# Singlet return in two frozen Overhauser fields

Two separated electrons start in a spin singlet. With zero exchange, each spin precesses about the field in its own dot. For independent, frozen, isotropic Gaussian Overhauser fields, the mean probability of finding the singlet again tends at long times to

$$
P_\infty=\frac13\quad\text{(zero applied field)},\qquad
P_\infty\to\frac12\quad\text{(applied field far above the Overhauser fields)}.
$$

Both values follow from one formula, which holds at any uniform applied field.

## Premises and conventions

1. Each dot, $j=L,R$, holds one electron in a fixed orbital and valley state, so the two spins are the dynamical variables. Exchange is zero.
2. The Hamiltonian is
$$
H=\frac{\hbar}{2}\left(\boldsymbol\Omega_L\cdot\boldsymbol\sigma_L+\boldsymbol\Omega_R\cdot\boldsymbol\sigma_R\right),\qquad
\boldsymbol\Omega_j=\omega_0\hat{\mathbf z}+\boldsymbol\delta_j .
$$
Here $\boldsymbol\sigma_j$ are Pauli matrices and all fields are written as angular frequencies. The uniform applied field gives the same $\omega_0\ge 0$ in both dots, and $\boldsymbol\delta_j$ is the Overhauser field.
3. The Overhauser fields are frozen: they are constant during one run. From run to run, $\boldsymbol\delta_L$ and $\boldsymbol\delta_R$ are drawn independently. Each Cartesian component of $\boldsymbol\delta_j$ is Gaussian with mean zero and standard deviation $s_j>0$.
4. The initial state is $|S\rangle=(|{\uparrow\downarrow}\rangle-|{\downarrow\uparrow}\rangle)/\sqrt2$. Angle brackets $\langle\cdot\rangle$ around classical quantities denote the average over runs.

"Long time" means $t\to\infty$ within this frozen-field model.

## Step 1: return amplitude for fixed fields

Write $\Omega_j=|\boldsymbol\Omega_j|$, and let $\mathbf n$ and $\mathbf m$ be the unit vectors along $\boldsymbol\Omega_L$ and $\boldsymbol\Omega_R$. With $a=\Omega_Lt/2$ and $b=\Omega_Rt/2$, the evolution operators of the two spins are

$$
U_L=\cos a-i\sin a\,\mathbf n\cdot\boldsymbol\sigma,\qquad
U_R=\cos b-i\sin b\,\mathbf m\cdot\boldsymbol\sigma .
$$

The singlet is antisymmetric, so $V\otimes V|S\rangle=(\det V)|S\rangle$ for any $2\times2$ matrix $V$. Since $\det U_R=1$,

$$
U_L\otimes U_R|S\rangle=(U_LU_R^{-1}\otimes 1)(U_R\otimes U_R)|S\rangle=(U_LU_R^{-1}\otimes1)|S\rangle .
$$

For any one-spin operator $A$, the two terms of the singlet give $\langle S|A\otimes1|S\rangle=\tfrac12\operatorname{Tr}A$. The Pauli matrices have zero trace, and $\operatorname{Tr}[(\mathbf n\cdot\boldsymbol\sigma)(\mathbf m\cdot\boldsymbol\sigma)]=2\,\mathbf n\cdot\mathbf m$. The return amplitude is therefore

$$
\langle S|U_L\otimes U_R|S\rangle=\cos a\cos b+(\mathbf n\cdot\mathbf m)\sin a\sin b .
$$

If the two fields are equal, this is $\cos^2a+\sin^2a=1$: a common rotation leaves the singlet unchanged.

## Step 2: return probability for fixed fields

Square the real amplitude and use $\cos^2a=(1+\cos\Omega_Lt)/2$, $\sin^2a=(1-\cos\Omega_Lt)/2$ and $\sin a\cos a=\tfrac12\sin\Omega_Lt$, with the same identities for $b$:

$$
\begin{aligned}
p(t)=\frac14\Big[&(1+\cos\Omega_Lt)(1+\cos\Omega_Rt)\\
&+(\mathbf n\cdot\mathbf m)^2(1-\cos\Omega_Lt)(1-\cos\Omega_Rt)\\
&+2(\mathbf n\cdot\mathbf m)\sin\Omega_Lt\,\sin\Omega_Rt\Big].
\end{aligned}
$$

## Step 3: long-time mean at any applied field

Expand the products. The terms without time dependence are $\tfrac14[1+(\mathbf n\cdot\mathbf m)^2]$. Every other term oscillates with phase $\Omega_Lt$, $\Omega_Rt$ or $(\Omega_L\pm\Omega_R)t$.

The factors $\mathbf n\cdot\mathbf m$ are bounded and the Gaussian densities are integrable. Integrating over the directions thus leaves an integrable function of $(\Omega_L,\Omega_R)$ in front of each oscillation. By the Riemann–Lebesgue lemma, the average of each oscillating term vanishes as $t\to\infty$. Hence

$$
P_\infty=\frac14\left[1+\langle(\mathbf n\cdot\mathbf m)^2\rangle\right].
$$

The long-time value depends on the angle between the two precession axes, and the applied field controls the distribution of that angle.

To evaluate the average, define $q_L=\langle1-n_z^2\rangle$ and $q_R=\langle1-m_z^2\rangle$. The distribution of each total field is symmetric under rotations about $z$ and under reflections $x\to-x$ and $y\to-y$. The off-diagonal averages $\langle n_in_k\rangle$ therefore vanish, and

$$
\langle n_x^2\rangle=\langle n_y^2\rangle=\frac{q_L}{2},\qquad \langle n_z^2\rangle=1-q_L ,
$$

with the same form for $\mathbf m$. Independence of the dots gives

$$
\langle(\mathbf n\cdot\mathbf m)^2\rangle=\sum_{i,k}\langle n_in_k\rangle\langle m_im_k\rangle
=(1-q_L)(1-q_R)+\frac{q_Lq_R}{2}.
$$

Insertion yields

$$
P_\infty=\frac12-\frac{q_L+q_R}{4}+\frac{3q_Lq_R}{8}.
$$

## Step 4: the axis average $q$

Let $\beta=\omega_0/s$ for one dot, and measure its total field in units of $s$, with components $x,y,z$ and length $r$. Then $x$ and $y$ have mean zero, $z$ has mean $\beta$, and all three have unit variance. Use

$$
q=\left\langle\frac{x^2+y^2}{r^2}\right\rangle,\qquad
\frac1{r^2}=\frac12\int_0^\infty e^{-\lambda r^2/2}\,d\lambda .
$$

The integrand is non-negative, so average and integral may be exchanged. The Gaussian averages needed are

$$
\begin{aligned}
\langle e^{-\lambda x^2/2}\rangle&=(1+\lambda)^{-1/2},\\
\langle x^2e^{-\lambda x^2/2}\rangle&=(1+\lambda)^{-3/2},\\
\langle e^{-\lambda z^2/2}\rangle&=(1+\lambda)^{-1/2}\exp\left[-\frac{\beta^2\lambda}{2(1+\lambda)}\right].
\end{aligned}
$$

The $x^2$ and $y^2$ terms contribute equally. Their sum, multiplied by the factor $\tfrac12$, gives

$$
q=\int_0^\infty(1+\lambda)^{-5/2}\exp\left[-\frac{\beta^2\lambda}{2(1+\lambda)}\right]d\lambda .
$$

Substitute $v=(1+\lambda)^{-1/2}$, so that $d\lambda=-2v^{-3}dv$ and $\lambda/(1+\lambda)=1-v^2$:

$$
q(\beta)=2\int_0^1v^2e^{-\beta^2(1-v^2)/2}\,dv .
$$

## Step 5: the two limits

**Zero applied field.** At $\beta=0$, the integral is $q=2\int_0^1v^2dv=\tfrac23$ in both dots, whatever the values of $s_L$ and $s_R$. Therefore

$$
P_\infty=\frac12-\frac13+\frac38\cdot\frac49=\frac13 .
$$

Equivalently, two independent isotropic axes have $\langle(\mathbf n\cdot\mathbf m)^2\rangle=\tfrac13$.

**Large applied field.** Since $v^2\le v$ on the integration interval,

$$
0<q(\beta)\le2\int_0^1v\,e^{-\beta^2(1-v^2)/2}\,dv=\frac{2}{\beta^2}\left(1-e^{-\beta^2/2}\right)<\frac2{\beta^2}.
$$

The difference from one half is

$$
\frac12-P_\infty=\frac{q_L+q_R}{4}-\frac{3q_Lq_R}{8}.
$$

It is positive because $0<q_j\le\tfrac23$, and dropping the negative term bounds it from above:

$$
0<\frac12-P_\infty<\frac{s_L^2+s_R^2}{2\omega_0^2}.
$$

Thus $P_\infty\to\tfrac12$ when $\omega_0$ far exceeds both $s_L$ and $s_R$.

How strong must the applied field be to carry the long-time singlet probability from one third to one half? The figure shows $P_\infty$ against $\omega_0/s$ for two dots with equal Overhauser widths, $s_L=s_R=s$. The curve starts flat at $\tfrac13$, has reached only 0.373 at $\omega_0=2s$, and then approaches $\tfrac12$ gradually from below.

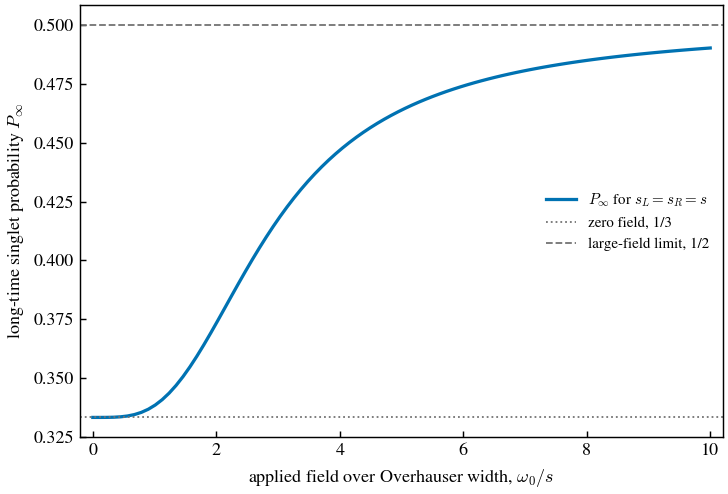

## Step 6: approach to the limits in time

**Zero applied field.** Directions and magnitudes are now independent, with $\langle\mathbf n\cdot\mathbf m\rangle=0$ and $\langle(\mathbf n\cdot\mathbf m)^2\rangle=\tfrac13$. The magnitude $\Omega_j$ has the Maxwell density $\sqrt{2/\pi}\,\Omega^2s_j^{-3}e^{-\Omega^2/(2s_j^2)}$.

To obtain its cosine average, start from $\int_{-\infty}^{\infty}e^{-\Omega^2/(2s^2)}\cos\Omega t\,d\Omega=\sqrt{2\pi}\,s\,e^{-s^2t^2/2}$. Apply $-d^2/dt^2$ to both sides, which brings down $\Omega^2$ on the left, and normalize:

$$
g_j(t)\equiv\langle\cos\Omega_jt\rangle=(1-s_j^2t^2)e^{-s_j^2t^2/2}.
$$

Averaging the expression of Step 2 then gives

$$
\begin{aligned}
P_0(t)&=\frac{(1+g_L)(1+g_R)}4+\frac{(1-g_L)(1-g_R)}{12}\\
&=\frac13+\frac{g_L+g_R}{6}+\frac{g_Lg_R}{3}.
\end{aligned}
$$

At $t=0$ both $g_j$ equal 1 and $P_0=1$. At long times both vanish and $P_0\to\tfrac13$.

The limit is approached from below. With $x=s_jt$, the derivative $dg_j/dx=x(x^2-3)e^{-x^2/2}$ places the minimum at $x=\sqrt3$, where $g_j=-2e^{-3/2}>-1$. Once $s_Lt>1$ and $s_Rt>1$, both $g_j$ lie between $-1$ and 0, so

$$
P_0-\frac13=\frac{g_L(1+g_R)+g_R(1+g_L)}6<0 .
$$

**Large applied field at fixed time.** As $\omega_0\to\infty$ for given Overhauser fields, $\mathbf n\cdot\mathbf m\to1$ and $\Omega_L-\Omega_R\to\delta_{L,z}-\delta_{R,z}$. The amplitude of Step 1 becomes $\cos[(\delta_{L,z}-\delta_{R,z})t/2]$. Because probabilities are bounded by 1, dominated convergence allows the limit inside the average. The difference of the two $z$ components is Gaussian with variance $s_L^2+s_R^2$, hence

$$
P_{\rm high}(t)=\frac12\left[1+e^{-(s_L^2+s_R^2)t^2/2}\right]\to\frac12 .
$$

Taking the large field first and the long time second thus gives the same value as the reverse order in Step 5.

## Where the remaining probability goes

At zero field, neither the singlet nor the distribution of Overhauser fields singles out a direction. The averaged two-spin state is therefore invariant under common rotations, and the three triplets are equally populated. Each has long-time probability $(1-\tfrac13)/3=\tfrac29$.

The singlet keeps more than the $\tfrac14$ of a completely mixed state because each spin component along its own frozen field is conserved. The singlet has $\langle S|\sigma_{L,i}\sigma_{R,k}|S\rangle=-\delta_{ik}$, where $\delta_{ik}$ is the Kronecker symbol. The conserved parts of the spins, $\mathbf n(\mathbf n\cdot\boldsymbol\sigma_L)$ and $\mathbf m(\mathbf m\cdot\boldsymbol\sigma_R)$, then retain the correlation $-(\mathbf n\cdot\mathbf m)^2$. The singlet projector is $(1-\boldsymbol\sigma_L\cdot\boldsymbol\sigma_R)/4$, which reproduces $\tfrac14[1+(\mathbf n\cdot\mathbf m)^2]$.

In the large-field limit both axes point along $z$, so the total $z$ spin is conserved. The state stays in the space of $|S\rangle$ and $|T_0\rangle=(|{\uparrow\downarrow}\rangle+|{\downarrow\uparrow}\rangle)/\sqrt2$, and each has long-time probability $\tfrac12$.

## Numerical illustration: a natural-silicon Si/SiGe double dot

Model a natural-silicon Si/SiGe double dot at zero applied field by the premises above. The component standard deviations are assumed to be $s_L=$ 1.5 × 10⁶ rad/s and $s_R=$ 1.8 × 10⁶ rad/s. The corresponding energies $\hbar s_j$ are 9.87 × 10⁻¹⁰ eV and 1.18 × 10⁻⁹ eV.

The table evaluates $P_0(t)$. The last column gives $P_{\rm high}(t)$ for the same Overhauser fields in the large-field limit.

| Separation time (ns) | $P_0$, zero field | $P_{\rm high}$, large-field limit |
|---:|---:|---:|
| 250 | 0.779 | 0.921 |
| 500 | 0.423 | 0.752 |
| 1000 | 0.252 | 0.532 |
| 2000 | 0.316 | 0.500 |
| 4000 | 0.333 | 0.500 |

At 1000 ns, both products $s_jt$ exceed 1 and the zero-field probability lies below $\tfrac13$, as derived in Step 6. The table values at 2000 and 4000 ns are successively closer to $\tfrac13$. At 4000 ns, the remaining difference $\tfrac13-P_0$ is 8.9 × 10⁻⁸. The model double dot therefore returns the singlet in one third of the runs at long separation times, whereas the same dot in the large-field limit returns it in one half.